# Prediction: raising the splitting by 0.12 eV

At a silicon surface, a defect state captures an electron, then needs a hole to complete recombination. The electron may return to the conduction band first. These waits come from a rate model at 300 K with illustrative, constant capture coefficients, the same for both states. The splitting is the separation of the electron and hole quasi-Fermi levels; stronger illumination widens it.

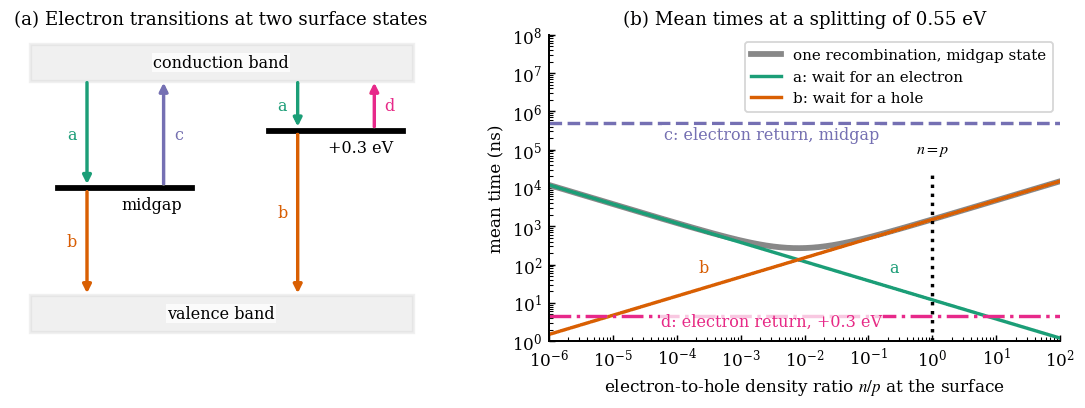

**Prediction for a splitting of 0.67 eV.** At each $n/p$, both densities grow by $e^{0.12/(2\times0.02585)}\approx10$. The teal, orange and grey curves therefore drop by one decade, and the grey minimum keeps its horizontal position. The two return lines stay put, because escape depends on the state's depth, not on the carrier densities.

For the midgap state, return is already rare: even at the right edge, where it is likeliest, orange lies about 30 times below the dashed line. That factor would become about 300.

For the +0.3 eV state, the change is large. Find where orange meets the magenta line: to the left of it, a hole usually arrives before the electron escapes. Orange rises only half a decade per decade of $n/p$, so this boundary should move two decades to the right. It would still fall short of the teal–orange crossing, where escape would remain the likelier outcome.